# Rayleigh frequency of a cantilever with a tip mass

A uniform cantilever of length $L$, bending stiffness $EI$ and mass $m$ carries a point mass $M$ at its free end. With the static deflection under an end load as trial shape, Rayleigh's method gives

$$\omega_R^2=\frac{3EI/L^3}{M+\tfrac{33}{140}\,m}.$$

This value lies above the squared fundamental frequency $\omega_1^2$ of the same beam model. The derivation below proves this, and it also yields a lower bound in which $33/140$ is replaced by $1/4$. Together the two bounds limit the error of the rule.

## 1. Premises and conventions

The coordinate $x$ runs from the clamp at $x=0$ to the tip at $x=L$. The transverse deflection is $w(x,t)$. Primes denote derivatives with respect to $x$, dots derivatives with respect to time. Angular frequencies are written $\omega$, and $f=\omega/2\pi$.

The premises are:

1. Slopes are small, and the beam follows Euler–Bernoulli theory: its elastic energy per length is $\tfrac12 EI\,w''^2$. Shear deformation and the rotary inertia of the cross-sections are left out.
2. The stiffness $EI$ and the mass per length $m/L$ are constant, with $m>0$ and $M\ge 0$.
3. The clamp is rigid: $w(0)=w'(0)=0$.
4. The tip block acts as a point mass. It has no rotary inertia and adds no stiffness.
5. There is no damping, no axial force and no force from electrodes.

For two shapes $u(x)$ and $v(x)$ define the stiffness form and the mass form

$$a(u,v)=EI\int_0^L u''v''\,dx,\qquad b(u,v)=\frac mL\int_0^L uv\,dx+M\,u(L)v(L).$$

The elastic energy is then $\tfrac12a(w,w)$ and the kinetic energy is $\tfrac12 b(\dot w,\dot w)$. A shape is called admissible if it satisfies the clamp conditions and has a square-integrable second derivative.

The principle of virtual work, with the inertial forces included, requires $a(w,v)+b(\ddot w,v)=0$ for every admissible $v$. Inserting a harmonic motion $w=w_n(x)\cos\omega_nt$ gives the mode condition

$$a(w_n,v)=\omega_n^2\,b(w_n,v)\quad\text{for every admissible }v. \tag{1}$$

## 2. The static end-load shape

Integration by parts and the clamp conditions give, for every admissible $v$,

$$v(\xi)=\int_0^{\xi}(\xi-x)\,v''(x)\,dx. \tag{2}$$

Let $g_\xi(x)$ be the static deflection per unit force applied at the point $\xi$. Virtual work for this load reads

$$a(g_\xi,v)=v(\xi). \tag{3}$$

Comparing (3) with (2) identifies the bending moment per unit force:

$$EI\,g_\xi''(x)=\begin{cases}\xi-x,&x<\xi\\0,&x>\xi.\end{cases} \tag{4}$$

Setting $v=g_\xi$ in (2) gives the deflection at the loaded point itself:

$$g_\xi(\xi)=\frac1{EI}\int_0^\xi(\xi-x)^2dx=\frac{\xi^3}{3EI}. \tag{5}$$

For a load at the tip, $\xi=L$, two integrations of (4) with zero deflection and zero slope at the clamp give

$$g_L(x)=\frac{x^2(3L-x)}{6EI}.$$

By (5) the tip moves by $L^3/(3EI)$ per unit force, so the tip spring constant is

$$k=\frac{3EI}{L^3}.$$

Dividing $g_L$ by its tip value produces the trial shape with unit tip deflection:

$$\varphi(x)=\frac{x^2(3L-x)}{2L^3},\qquad \varphi(L)=1. \tag{6}$$

## 3. Reduction to one coordinate

Restrict the motion to $w(x,t)=q(t)\,\varphi(x)$. Because $\varphi(L)=1$, the coordinate $q$ is the tip displacement.

**Stiffness.** The curvature of the trial shape is $\varphi''=3(L-x)/L^3$. Therefore

$$a(\varphi,\varphi)=\frac{9EI}{L^6}\int_0^L(L-x)^2dx=\frac{9EI}{L^6}\cdot\frac{L^3}{3}=\frac{3EI}{L^3}=k.$$

**Mass.** With $s=x/L$ the shape is $\varphi=(3s^2-s^3)/2$. The mean of its square along the beam is

$$\int_0^1\varphi^2ds=\frac14\int_0^1\left(9s^4-6s^5+s^6\right)ds
=\frac14\left(\frac95-1+\frac17\right)=\frac14\cdot\frac{33}{35}=\frac{33}{140}.$$

A beam element at $x$ moves with velocity $\dot q\,\varphi(x)$, so its mass enters the kinetic energy with weight $\varphi^2$. The tip mass enters with weight 1. Hence

$$b(\varphi,\varphi)=M+\frac{33}{140}m\equiv M_R.$$

The Lagrangian of the reduced model is $\tfrac12M_R\dot q^2-\tfrac12kq^2$. Lagrange's equation is $M_R\ddot q+kq=0$, and its frequency is

$$\omega_R^2=\frac{a(\varphi,\varphi)}{b(\varphi,\varphi)}=\frac{k}{M_R}=\frac{3EI/L^3}{M+\tfrac{33}{140}m}. \tag{7}$$

If a force $F(t)$ acts at the tip, its virtual work is $F\varphi(L)\,\delta q=F\,\delta q$. The driven model is therefore $M_R\ddot q+kq=F$. For a constant force it returns the static tip deflection $F/k$ of the full beam, since the trial shape is the static shape for that load.

## 4. Why the estimate is an upper bound

The proof expands the trial shape in modes. The first step is to show that such an expansion exists.

**Completeness of the modes.** By (2), an admissible shape is determined by its second derivative. The admissible shapes therefore form a Hilbert space with inner product $a$. The Cauchy–Schwarz inequality applied to (3), together with (5), gives

$$v(\xi)^2\le a(g_\xi,g_\xi)\,a(v,v)=\frac{\xi^3}{3EI}\,a(v,v).$$

It follows that $b(v,v)\le C^2a(v,v)$ with $C^2=(m+M)L^3/(3EI)$. The Riesz representation theorem then provides a linear operator $K$ with $a(Ku,v)=b(u,v)$. This operator is self-adjoint because $b$ is symmetric.

The operator is also compact, by the following two steps.

- Shapes with $a(v,v)\le1$ have slopes bounded by $\sqrt{L/EI}$. They are uniformly bounded and equicontinuous, so by the Arzelà–Ascoli theorem every sequence of them has a uniformly convergent subsequence. That subsequence also converges in the norm $\sqrt{b(v,v)}$.
- From $a(Ku,Ku)=b(u,Ku)\le\sqrt{b(u,u)}\,\sqrt{b(Ku,Ku)}\le C\sqrt{b(u,u)}\,\sqrt{a(Ku,Ku)}$ one obtains $\sqrt{a(Ku,Ku)}\le C\sqrt{b(u,u)}$. Applied to differences of the shapes in the subsequence, this shows that their images under $K$ converge in the energy norm.

The spectral theorem for compact self-adjoint operators now supplies a complete set of eigenshapes of $K$. Since $m>0$, $b(v,v)>0$ for every nonzero $v$, so all eigenvalues of $K$ are positive. Writing them as $1/\omega_n^2$ turns the eigenvalue equation into (1). The modes can be ordered and normalised so that

$$0<\omega_1\le\omega_2\le\dots,\qquad b(w_n,w_j)=\delta_{nj},\qquad a(w_n,w_j)=\omega_n^2\delta_{nj}. \tag{8}$$

**The inequality.** Expand $\varphi=\sum_nc_nw_n$. With (8),

$$\omega_R^2=\frac{a(\varphi,\varphi)}{b(\varphi,\varphi)}=\frac{\sum_n\omega_n^2c_n^2}{\sum_nc_n^2}
=\omega_1^2+\frac{\sum_n(\omega_n^2-\omega_1^2)c_n^2}{\sum_nc_n^2}\ge\omega_1^2.$$

**Strictness.** Equality requires $c_n=0$ for every mode with $\omega_n>\omega_1$. Then $\varphi$ itself would satisfy (1) with $\omega_1$. Two integrations by parts in (1), with test shapes that vanish near both ends, would then give

$$EI\,\varphi''''=\frac mL\,\omega_1^2\,\varphi .$$

The left side is zero, because $\varphi$ is a cubic polynomial. The right side is positive for $0<x\le L$. This contradiction proves

$$\omega_1<\omega_R. \tag{9}$$

## 5. A lower bound from the same static deflections

The point-load deflections $g_\xi$ also limit how far $\omega_R$ can lie above $\omega_1$. Expand $g_\xi=\sum_nd_nw_n$. By (8), (1) and (3),

$$d_n=b(g_\xi,w_n)=\frac{a(g_\xi,w_n)}{\omega_n^2}=\frac{w_n(\xi)}{\omega_n^2}.$$

The energy of $g_\xi$ is therefore

$$a(g_\xi,g_\xi)=\sum_n\omega_n^2d_n^2=\sum_n\frac{w_n(\xi)^2}{\omega_n^2}.$$

By (3) and (5) the left side equals $g_\xi(\xi)=\xi^3/(3EI)$. Multiply both sides by the mass distribution and add up over the structure: integrate over the beam with weight $m/L$, and add $M$ times the value at $\xi=L$. All terms of the series are non-negative, so the sum and the integral may be interchanged. On the right, each mode contributes $b(w_n,w_n)/\omega_n^2=1/\omega_n^2$. Hence

$$\sum_n\frac1{\omega_n^2}=\frac mL\int_0^L\frac{\xi^3}{3EI}d\xi+\frac{ML^3}{3EI}
=\frac{L^3}{3EI}\left(M+\frac m4\right)=\frac1k\left(M+\frac m4\right). \tag{10}$$

Every term of the sum is positive and there is more than one term, so $1/\omega_1^2$ is smaller than the sum. Combined with (9), this gives the bracket

$$M+\frac{33}{140}m\;<\;\frac{k}{\omega_1^2}\;<\;M+\frac14m. \tag{11}$$

**Error of the rule.** Since $\tfrac14-\tfrac{33}{140}=\tfrac1{70}$, the bracket implies

$$1<\frac{\omega_R}{\omega_1}<\sqrt{1+\frac{m}{70M_R}}<1+\frac{m}{140M+33m}. \tag{12}$$

The last step uses $\sqrt{1+y}<1+y/2$ for $y>0$. For a bare beam, $M=0$, the relative error is below $1/33$. As $M/m$ grows, the error bound falls to zero.

**Distance to the next mode.** For any $n\ge2$, (10) and the left half of (11) give

$$\frac1{\omega_n^2}\le\frac1k\left(M+\frac m4\right)-\frac1{\omega_1^2}<\frac{m}{70\,k},
\qquad\text{so}\qquad \omega_n^2>\frac{70\,k}{m}. \tag{13}$$

## 6. The frequency equation

The bounds can be compared with a direct solution of the beam model. Integrating (1) by parts twice, with arbitrary $v(L)$ and $v'(L)$, yields the differential equation and the tip conditions

$$EI\,w''''=\frac mL\omega^2w,\qquad w''(L)=0,\qquad EI\,w'''(L)=-M\omega^2w(L).$$

Define the dimensionless wavenumber $z$ and the mass ratio $r$ by

$$\omega^2=z^4\frac{EI}{mL^3},\qquad r=\frac Mm .$$

The solutions that satisfy the clamp conditions are

$$w=A\left(\cosh\frac{zx}L-\cos\frac{zx}L\right)+B\left(\sinh\frac{zx}L-\sin\frac{zx}L\right).$$

The two tip conditions become

$$A(\cosh z+\cos z)+B(\sinh z+\sin z)=0,$$

$$A\left[\sinh z-\sin z+rz(\cosh z-\cos z)\right]+B\left[\cosh z+\cos z+rz(\sinh z-\sin z)\right]=0.$$

A nonzero solution exists when the determinant of this system vanishes. Expanding it with $\cosh^2z-\sinh^2z=1$ and $\cos^2z+\sin^2z=1$ and dividing by 2 gives

$$1+\cos z\cosh z+rz\left(\cos z\sinh z-\sin z\cosh z\right)=0. \tag{14}$$

Because $\omega^2=z^4k/(3m)$, result (13) states that all modes above the fundamental have $z^4>210$. The left half of (11) gives $z_1^4<3/(r+33/140)\le140/11$, which is below 210. A positive root of (14) with $z^4<210$ is therefore the fundamental.

The fraction of the beam mass that counts at the tip, $(k/\omega_1^2-M)/m=3/z_1^4-r$, is plotted against the mass ratio $r$, with $z_1$ taken from (14). It starts at 0.243 for the bare beam and falls towards the Rayleigh value $33/140$ as the tip mass grows, staying between the two limits of (11).

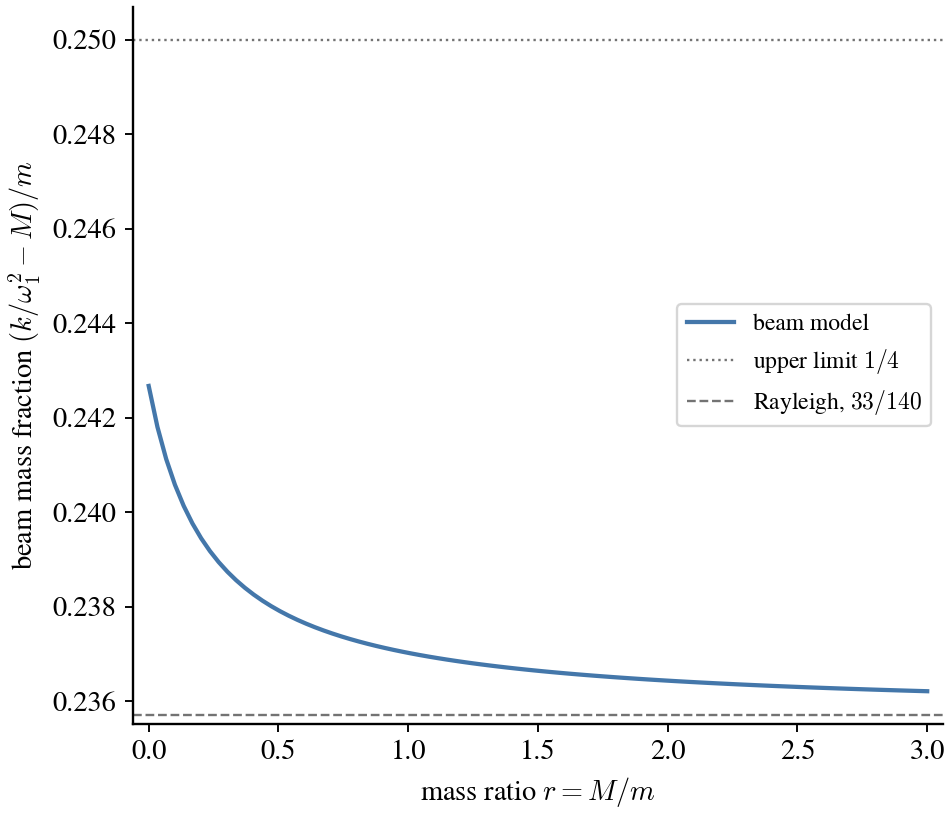

## 7. Illustration: silicon cantilever with a tungsten block

**Geometry and masses.** A silicon cantilever has length 200 µm, width 10 µm and thickness 2 µm, and it bends in the thickness direction. A tungsten block of mass 2 × 10⁻¹¹ kg sits at its tip and is treated as a point mass. The mass density of the model beam is assumed to be 2300 kg/m³. The frequencies below belong to this model.

**Young's modulus.** Let the beam edges lie along the cube axes of the crystal. The side faces are free, so the stress is taken as purely axial. For an axial strain $\varepsilon$ and a transverse strain $\varepsilon_t$, zero transverse stress requires $C_{12}\varepsilon+(C_{11}+C_{12})\varepsilon_t=0$. The axial stress is $C_{11}\varepsilon+2C_{12}\varepsilon_t$. Eliminating $\varepsilon_t$ gives

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated) lead to $E$ = 130 GPa.

**Reduced parameters.** For width $b_0$ and thickness $h_0$ the second moment of area is $I=b_0h_0^3/12$. The steps are:

- Tip spring constant: $k=3EI/L^3$ = 0.325 N/m.
- Beam mass, from density times volume: $m$ = 9.20 × 10⁻¹² kg.
- Mass ratio: $r=M/m$ = 2.17.
- Effective mass: $M_R=M+33m/140$ = 2.22 × 10⁻¹¹ kg.

**Frequencies.** Equation (7) gives the Rayleigh frequency

$f_R=\dfrac1{2\pi}\sqrt{k/M_R}$ = 19.2723 kHz.

The right half of (11) gives the lower bound 19.2154 kHz. The root of (14) is $z_1$ = 1.05624, which corresponds to $f_1$ = 19.2696 kHz. The fundamental lies between the two bounds, as (11) requires.

The Rayleigh frequency exceeds $f_1$ by 0.014 %, within the limit of 0.30 % set by (12). Leaving the beam mass out altogether would give $\sqrt{k/M}/2\pi$ = 20.2903 kHz, which is 5.3 % above $f_1$. By (13), every higher bending mode of the model in this plane lies above 250 kHz.